# Capacitance matching for a flicker-limited source follower

A source follower reads the charge on a floating diffusion. Enlarging its gate lowers the flicker noise voltage but adds capacitance to the node, so that a given noise voltage stands for more charge. If the noise spectrum scales as $1/(WL)$, the input-referred charge noise is least when the gate capacitance equals all the other capacitance of the node:

$$
c\,WL=C_p .
$$

The derivation has four steps: refer the gate noise to a charge, find the variance of a double-sampled reading, minimise it over the gate area, and work out the cost of a mismatch.

## Premises and symbols

The gate has width $W$, length $L$ and area $A=WL$. Lower-case voltages are small deviations from the operating point.

1. **Node capacitance.** The floating diffusion and the gate form one isolated node. Its capacitance to fixed potentials, apart from the gate's own, is $C_p$, which does not depend on $A$.
2. **Gate capacitance.** The full gate capacitance is $C_g=cA$, with $c$ the capacitance per area. A part $C_{gs}$ couples to the source, and the remainder $C_f=C_g-C_{gs}$ couples to the drain and body, both held at fixed potentials.
3. **Follower.** The channel responds quasi-statically. Conduction currents alone enter the current balance at the source, and the response is linear.
4. **Noise.** The sole noise source is the channel current of the follower. It is described by a zero-mean, stationary gate-referred voltage $v_n$, which acts on the channel current and does not itself carry charge onto the node.
5. **Spectrum.** The one-sided power spectral density of $v_n$ is
$$
S_v(f)=\frac{\kappa}{A f}\quad (f<f_c),\qquad S_v(f)=0\quad (f>f_c).
$$
The coefficient $\kappa$, the cutoff $f_c$ and $c$ stay fixed while $A$ varies.
6. **Readout.** The output is sampled twice, a time $\tau$ apart. Signal charge reaches the node between the samples, and the output has settled to it by the second. The time $\tau$ does not depend on $A$.

The total node capacitance is

$$
C_T=C_p+C_f+C_{gs}=C_p+cA .
$$

"Input-referred charge noise" means the fluctuating charge that, placed on the node of a noiseless follower, would give the same output fluctuation.

## Step 1: from gate noise to charge

### The two balance equations

Let $v_g$ be the voltage of the node, $v_s$ that of the source, which is the output, and $q$ the charge added to the node.

The channel delivers the current $g_m(v_g+v_n-v_s)$ to the source. Let $g_L$ collect every conductance that draws current in proportion to $v_s$: the load, the output conductance of the transistor and its body transconductance. Current balance at the source reads

$$
g_m(v_g+v_n-v_s)=g_L v_s .
$$

With the gain

$$
a=\frac{g_m}{g_m+g_L}
$$

this becomes

$$
v_s=a(v_g+v_n),\qquad\text{or}\qquad v_g=\frac{v_s}{a}-v_n .
$$

The charge on the isolated node is the sum of the charges on its capacitances. Those to fixed potentials see $v_g$, and $C_{gs}$ sees $v_g-v_s$:

$$
q=(C_p+C_f)v_g+C_{gs}(v_g-v_s)=C_Tv_g-C_{gs}v_s .
$$

### Solving for the output

Insert $v_g$ from the current balance into the charge balance:

$$
q=C_T\left(\frac{v_s}{a}-v_n\right)-C_{gs}v_s
=\left(\frac{C_T}{a}-C_{gs}\right)v_s-C_Tv_n .
$$

Move the noise term to the left and divide by the bracket:

$$
v_s=\frac{a}{C_T-aC_{gs}}\,\bigl(q+C_Tv_n\bigr).
$$

The denominator is positive, because $a\le 1$ and $C_T>C_{gs}$. Charge and noise enter through the same bracket, so the input-referred noise charge is

$$
q_n=C_Tv_n=(C_p+cA)\,v_n .
$$

The gain $a$ has dropped out, and so has the division of $C_g$ into $C_{gs}$ and $C_f$.

### Why the full gate capacitance counts

The signal response $v_s/q=a/(C_T-aC_{gs})$ contains the reduced capacitance

$$
C_{\rm eff}=C_T-aC_{gs}.
$$

The reduction arises because the source follows the gate, so the voltage across $C_{gs}$ changes by less than $v_g$. It is tempting to multiply $v_n$ by $C_{\rm eff}$ to obtain the noise charge. That would be right if the noise output were $av_n$, which requires a node held at $v_g=0$.

The node is isolated, however. Noise moves the source, and the source pulls the node along through $C_{gs}$. Setting $q=0$ in the solution gives

$$
v_g=\frac{v_s}{a}-v_n=\left(\frac{C_T}{C_{\rm eff}}-1\right)v_n
=\frac{aC_{gs}}{C_{\rm eff}}\,v_n .
$$

The noise output is therefore

$$
v_s=a(v_g+v_n)=a\,\frac{C_T}{C_{\rm eff}}\,v_n .
$$

The coupling through $C_{gs}$ raises the signal and the noise by the same factor $C_T/C_{\rm eff}$, compared with a follower whose source does not act back on the node. Their ratio keeps the full capacitance $C_T$.

## Step 2: variance of the double-sampled reading

Let the node carry charge $q_0$ at the first sample and $q_0+q$ at the second. By the result of Step 1, the difference of the two outputs is

$$
v_s(t+\tau)-v_s(t)=\frac{a}{C_{\rm eff}}
\Bigl\{q+C_T\bigl[v_n(t+\tau)-v_n(t)\bigr]\Bigr\}.
$$

The initial charge $q_0$ cancels. The variance of the input-referred charge is

$$
\sigma_q^2=C_T^2\,\bigl\langle[v_n(t+\tau)-v_n(t)]^2\bigr\rangle .
$$

### The noise difference

First cut the spectrum off below a frequency $f_l$, so that $v_n$ has a finite variance. The Wiener–Khinchin theorem for a stationary process with a one-sided spectrum gives

$$
\langle v_n(t)v_n(t+\tau)\rangle=\int_{f_l}^{f_c}S_v(f)\cos(2\pi f\tau)\,df .
$$

Expanding the square produces two equal variances and minus twice this correlation:

$$
\bigl\langle[v_n(t+\tau)-v_n(t)]^2\bigr\rangle
=\int_{f_l}^{f_c}2\,[1-\cos(2\pi f\tau)]\,S_v(f)\,df .
$$

Since $2(1-\cos\theta)\le\theta^2$, the integrand is at most $4\pi^2\tau^2\kappa f/A$. It vanishes as $f\to0$, and the limit $f_l\to0$ is finite. Double sampling thus removes the low-frequency divergence of the $1/f$ spectrum.

Define the dimensionless factor

$$
J=\int_0^{f_c}\frac{2[1-\cos(2\pi f\tau)]}{f}\,df .
$$

The substitution $s=2\pi f\tau$ leaves $df/f=ds/s$ and changes the upper limit to $X=2\pi f_c\tau$:

$$
J=2\int_0^X\frac{1-\cos s}{s}\,ds
=2\bigl[\gamma_E+\ln X-\operatorname{Ci}(X)\bigr].
$$

Here $\gamma_E$ is Euler's constant, and the last form uses the defining relation of the cosine integral,

$$
\operatorname{Ci}(X)=\gamma_E+\ln X-\int_0^X\frac{1-\cos s}{s}\,ds .
$$

### The function to minimise

The variance of the noise difference is $\kappa J/A$, hence

$$
\sigma_q^2(A)=\kappa J\,\frac{(C_p+cA)^2}{A}.
$$

All the timing is contained in $J$, which does not depend on $A$. The same separation holds for any spectrum of the form $S_v(f)=\varphi(f)/A$ for which the integral over frequency is finite: $\kappa J$ is replaced by another constant, and the dependence on area stays the same.

## Step 3: the optimum area

Expand the square:

$$
\sigma_q^2=\kappa J\left(\frac{C_p^2}{A}+2cC_p+c^2A\right).
$$

The first term falls with area. It is the flicker noise voltage acting on the fixed capacitance $C_p$. The last term rises with area. It is the same voltage acting on the gate's own capacitance: the squared capacitance grows as $A^2$, while the squared voltage falls as $1/A$. The middle term is constant.

The derivative is

$$
\frac{d\sigma_q^2}{dA}=\kappa J\left(c^2-\frac{C_p^2}{A^2}\right).
$$

For positive $A$ it vanishes at one point,

$$
A_{\rm opt}=\frac{C_p}{c},\qquad\text{that is}\qquad c\,WL=C_p .
$$

The derivative is negative below $A_{\rm opt}$ and positive above it, so this point is the global minimum.

### The same result by completing the square

The identity $(C_p+cA)^2=(C_p-cA)^2+4cC_pA$ turns the variance into

$$
\sigma_q^2=\kappa J\left[4cC_p+\frac{(C_p-cA)^2}{A}\right].
$$

The second term in the bracket is never negative and is zero when $cA=C_p$. The minimum rms charge can be read off directly:

$$
\sigma_{q,\min}=2\sqrt{\kappa J\,c\,C_p}.
$$

### Reading the condition as a share

The logarithmic derivative gives another form of the condition:

$$
\frac{d\ln\sigma_q^2}{d\ln A}=\frac{2cA}{C_p+cA}-1 .
$$

The fraction $cA/(C_p+cA)$ is the gate's share of the total node capacitance. The noise falls with area while this share is below one half and rises once it is above. At the optimum the gate supplies half of the total, and $C_T=2C_p$.

The condition fixes the product $WL$. Under the stated premises, two gates with different $W/L$ but the same area have the same charge noise.

## Step 4: consequences for a design

### Cost of a mismatch

Let $y=cA/C_p$ be the ratio of gate capacitance to the other capacitance. Inserting $A=yC_p/c$ gives

$$
\sigma_q^2=\kappa J\,cC_p\,\frac{(1+y)^2}{y},
\qquad
\frac{\sigma_q}{\sigma_{q,\min}}=\frac{1+y}{2\sqrt y}
=\frac12\left(\sqrt y+\frac1{\sqrt y}\right).
$$

The ratio is unchanged when $y$ is replaced by $1/y$. A gate too large by some factor costs as much as a gate too small by the same factor.

To find the areas that belong to a tolerated ratio $\rho\ge1$, set the right-hand side equal to $\rho$ and multiply by $2\sqrt y$. This gives a quadratic equation for $\sqrt y$:

$$
y-2\rho\sqrt y+1=0,\qquad \sqrt y=\rho\pm\sqrt{\rho^2-1}.
$$

For $\rho=5/4$ the root $\sqrt{\rho^2-1}$ is $3/4$, so $\sqrt y$ is $2$ or $1/2$. The area may then lie anywhere from one quarter of the optimum to four times the optimum.

### Reducing the other capacitance

The minimum noise scales as $\sqrt{C_p}$. Suppose a matched pixel is redrawn so that $C_p$ is halved.

- **Gate area kept.** The total capacitance falls from $2C_p$ to $\tfrac32C_p$, with $C_p$ the old value. The noise voltage is unchanged, so the charge noise falls to $3/4$ of its former value.
- **Gate area matched again.** The area is halved too, and the charge noise falls to $1/\sqrt2$ of its former value.

The second factor is the smaller one. A change of the floating diffusion therefore calls for a new gate area if the full benefit is wanted.

### Conversion gain is a different target

The output voltage per unit charge is $a/C_{\rm eff}$. Take $a$ as fixed and let $C_{gs}$ be a fixed fraction $\beta$ of the gate capacitance, with $a\beta<1$. Then

$$
\frac{a}{C_{\rm eff}}=\frac{a}{C_p+(1-a\beta)cA},
$$

which rises steadily as the gate shrinks. The charge noise does not follow it: below $A_{\rm opt}$, a further reduction of the area raises the conversion gain and the charge noise together. The gate-referred voltage noise, proportional to $A^{-1/2}$, points the other way and favours an ever larger gate. Neither quantity alone locates the minimum of their combined effect on charge.

## Numerical illustration

Consider a model pixel with $C_p$ = 0.5 fF and a gate oxide of thickness $t$ = 5 nm. The oxide has an assumed relative permittivity $\varepsilon_r$ = 3.9, and the gate is treated as a parallel plate. The capacitance per area is then

$$
c=\frac{\varepsilon_0\varepsilon_r}{t},
$$

which gives 0.00691 F/m². The matched gate area is

$$
A_{\rm opt}=\frac{C_p}{c}=\frac{C_p\,t}{\varepsilon_0\varepsilon_r},
$$

or 7.24 × 10⁴ nm². A square gate of this area has sides of 269 nm. The total node capacitance is 1 fF.

The noise level needs three more parameters, all assumed: a flicker coefficient $\kappa$ = 10 mV² nm², a noise cutoff $f_c$ = 1 MHz and a sampling interval $\tau$ = 2000 ns. They give $X=2\pi f_c\tau$ = 12.6 and $J$ = 6.23.

The noise in electrons is $\sigma_q/e$, with $e$ the elementary charge. The table compares the matched gate with gates of one quarter and four times its area. The third column is the rms difference of the gate-referred noise voltage between the two samples, $\sqrt{\kappa J/A}$.

| $cA/C_p$ | Area (nm²) | Noise voltage (mV) | $C_T$ (fF) | Charge noise (electrons rms) |
|---|---|---|---|---|
| 1/4 | 1.81 × 10⁴ | 0.0587 | 0.625 | 0.229 |
| 1 | 7.24 × 10⁴ | 0.0293 | 1 | 0.183 |
| 4 | 2.90 × 10⁵ | 0.0147 | 2.50 | 0.229 |

The small gate has the lowest capacitance and the large gate the lowest noise voltage, yet both give a charge noise $5/4$ times that of the matched gate. The electron numbers belong to the assumed noise parameters. The matched area depends on none of these three: it follows from $C_p$, the oxide thickness and the assumed permittivity.

The charge noise $\sigma_q/e$ is plotted against the gate area on logarithmic axes, with $C_p$ = 0.5 fF, $t$ = 5 nm, $\varepsilon_r$ = 3.9, $\kappa$ = 10 mV² nm², $f_c$ = 1 MHz and $\tau$ = 2000 ns held fixed. The same noise voltage acts on $C_p$ and on $cA$, so the two parts add directly to the total. The falling part and the rising part cross at the matched area, where the total has its minimum.

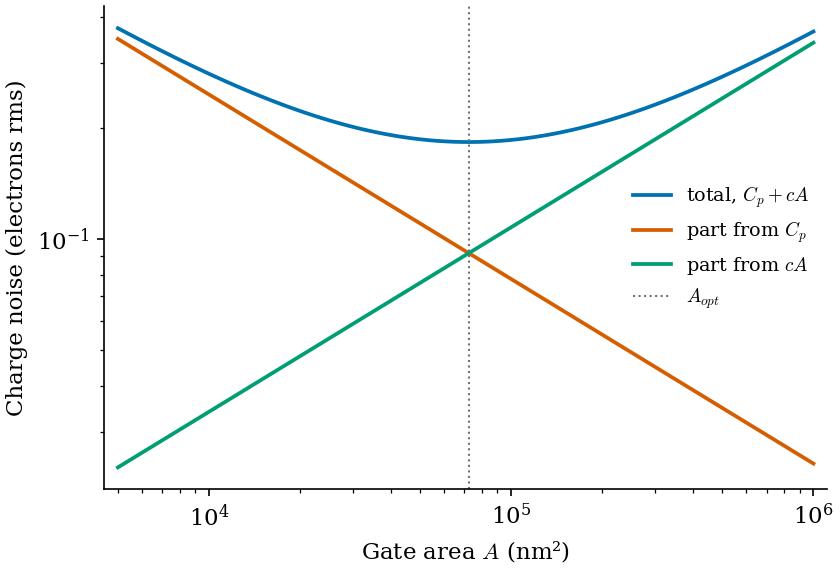

